## Appendix: Ion energy limits inferred from the charging of a via floor

A via etched through silicon exposes a buried oxide, which charges in the plasma. From the floor potentials of vias of different depths we infer the limits of the ion energy distribution and their uncertainties.

### Model

The via is a cylinder with aspect ratio $\alpha$, defined as depth over diameter. Potentials and ion energies refer to the plane of the mouth. The premises are:

- Electrons and singly charged positive ions cross the mouth with equal, uniform fluxes $\Gamma$.
- The electrons are isotropic, move on straight lines without field focusing, and are absorbed where they strike.
- The ions move vertically, and their flux is distributed uniformly in energy from $E_1$ to $E_2$, with width $W=E_2-E_1>0$.
- The potential rises monotonically along the axis to the value $U$ at the floor centre.
- The oxide neither conducts nor emits charge, and the state is steady.

Seen from the floor centre, the mouth fills a cone of half-angle $\theta_m$ with $\tan\theta_m=1/(2\alpha)$. The fraction of the electron flux that arrives is

$$g=\frac1\pi\int_0^{\theta_m}\cos\theta\;2\pi\sin\theta\,d\theta=\sin^2\theta_m=\frac{1}{1+4\alpha^2}.$$

An ion arrives if its energy exceeds $eU$, where $e$ is the elementary charge. For $E_1\le eU\le E_2$ the arriving fraction is $(E_2-eU)/W$, which falls from 1 to 0 across this interval. Zero net current requires it to equal $g$. Since $0<g<1$, there is one solution:

$$eU=E_2-\frac{E_2-E_1}{1+4\alpha^2}=E_2-Wg. \tag{1}$$

### Data

The following readings for $n$ = 4 vias under the same plasma conditions are made for the exercise. Each has an independent error of zero mean and standard deviation $\sigma$ = 0.2 V, rounding included.

| Aspect ratio $\alpha_i$ | 0.5 | 1 | 2 | 4 |
|---|---|---|---|---|
| Potential $U_i$ (V) | 40.1 | 51.8 | 57.8 | 59.3 |

The unknowns are $E_1$ and $E_2$. We also seek the fitted potential of the via with $\alpha$ = 2, whose reading alone supplies one equation for the two unknowns.

### Inversion

By Eq. (1), $y=eU$ is a straight line in $g$, with the value $E_2$ at $g=0$ and $E_1$ at $g=1$. Let a bar denote the mean over the vias, and define $d_i=g_i-\bar g$ and $S=\sum_i d_i^2$. Because $\sum_i d_i=0$, minimising $\sum_i(y_i-b+Wd_i)^2$ over $b$ and $W$ gives

$$b=\bar y,\qquad W=-\frac1S\sum_i d_i\,y_i.$$

The fitted line at $g=x$ is therefore a weighted sum of the readings:

$$\hat y(x)=\sum_i c_i(x)\,y_i,\qquad c_i(x)=\frac1n+\frac{(x-\bar g)\,d_i}{S}. \tag{2}$$

Here $\bar g$ = 0.194 and $S$ = 0.144. The weights and the residuals $r_i=U_i-\hat y(g_i)/e$ are:

| $\alpha_i$ | $g_i$ | $c_i(1)$ | $c_i(0)$ | $r_i$ (V) |
|---|---|---|---|---|
| 0.5 | 0.5000 | 1.968 | -0.162 | 0.06 |
| 1 | 0.2000 | 0.286 | 0.241 | -0.19 |
| 2 | 0.0588 | -0.505 | 0.431 | 0.18 |
| 4 | 0.0154 | -0.749 | 0.490 | -0.05 |

The estimates are $E_1=\hat y(1)$ = 20.13 eV and $E_2=\hat y(0)$ = 59.96 eV, so $W$ = 39.83 eV. All four values $eU_i$ lie between these limits, as Eq. (1) requires. The residuals give $\chi^2=\sum_i r_i^2/\sigma^2$ = 1.9, against an expectation of $n-2$ = 2 for a linear fit with two parameters.

How far must the readings be extrapolated to reach the two energy limits? The plot shows the readings and the fitted floor potential against $g$, a straight line that falls from $E_2/e$ at $g=0$ to $E_1/e$ at $g=1$. The deepest via, at $g$ = 0.0154, lies close to the upper limit, whereas the shallowest reaches only $g$ = 0.5, so $E_1$ rests on an extrapolation over half the range.

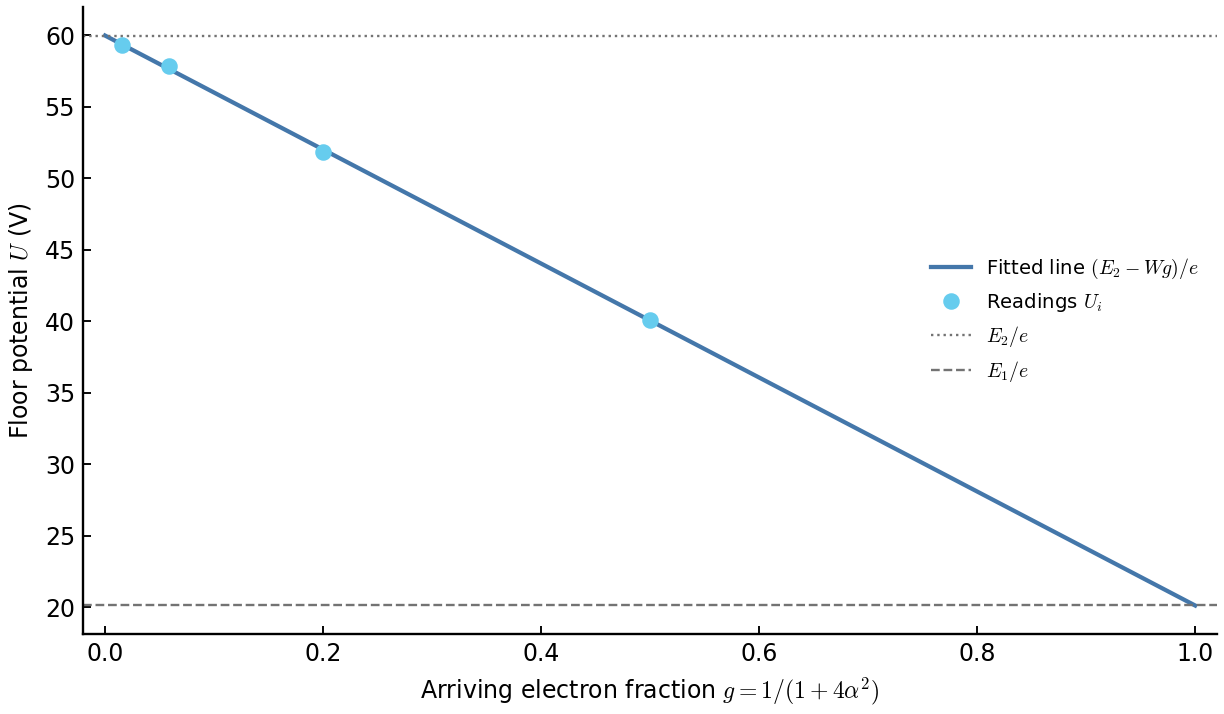

### Random errors

Each $y_i$ has variance $e^2\sigma^2$, and the errors are independent. The covariance of two fitted values is then $e^2\sigma^2\sum_i c_i(x)c_i(x')$. The cross terms vanish with $\sum_i d_i$, leaving

$$\operatorname{cov}[\hat y(x),\hat y(x')]=e^2\sigma^2\left[\frac1n+\frac{(x-\bar g)(x'-\bar g)}{S}\right]. \tag{3}$$

Setting $x=x'=1$ and $x=x'=0$ gives the standard deviations in

$E_1$ = (20.13 ± 0.44) eV and $E_2$ = (59.96 ± 0.14) eV.

The lower limit is the less certain one because $g=1$ lies farther from $\bar g$ than $g=0$ does. With $x=1$ and $x'=0$, Eq. (3) yields a correlation coefficient of -0.54. The width has standard deviation $e\sigma/\sqrt S$ = 0.53 eV. At $\alpha$ = 2 the fitted potential is (57.62 ± 0.12) V.

The shallow vias supply most of the precision in $E_1$. Applied to the two deepest vias alone, Eq. (3) has $S$ = 9.43 × 10⁻⁴, and the standard deviation of $E_1$ rises to 6.3 eV.

### Systematic errors

A common voltage offset $\delta U$ shifts both energy limits by $e\,\delta U$, since $\sum_i c_i(x)=1$. It leaves the width and the residuals unchanged, so $\chi^2$ cannot reveal it.

Next suppose that every true aspect ratio is $\alpha_i(1+\varepsilon)$, while the fit uses $\alpha_i$. Since $\alpha\,dg/d\alpha=-2(1-g)g$, Eq. (1) raises each $y_i$ by $2\varepsilon Wg_i(1-g_i)$ to first order in $\varepsilon$. By Eq. (2), the estimates shift by

$$\delta\hat y(x)=2\varepsilon W\sum_i c_i(x)\,g_i(1-g_i). \tag{4}$$

For $\varepsilon$ = 0.02 and the fitted width, $E_1$ is overestimated by 0.79 eV and $E_2$ by 0.047 eV. This error of geometry exceeds the random standard deviation of $E_1$ and stays below that of $E_2$.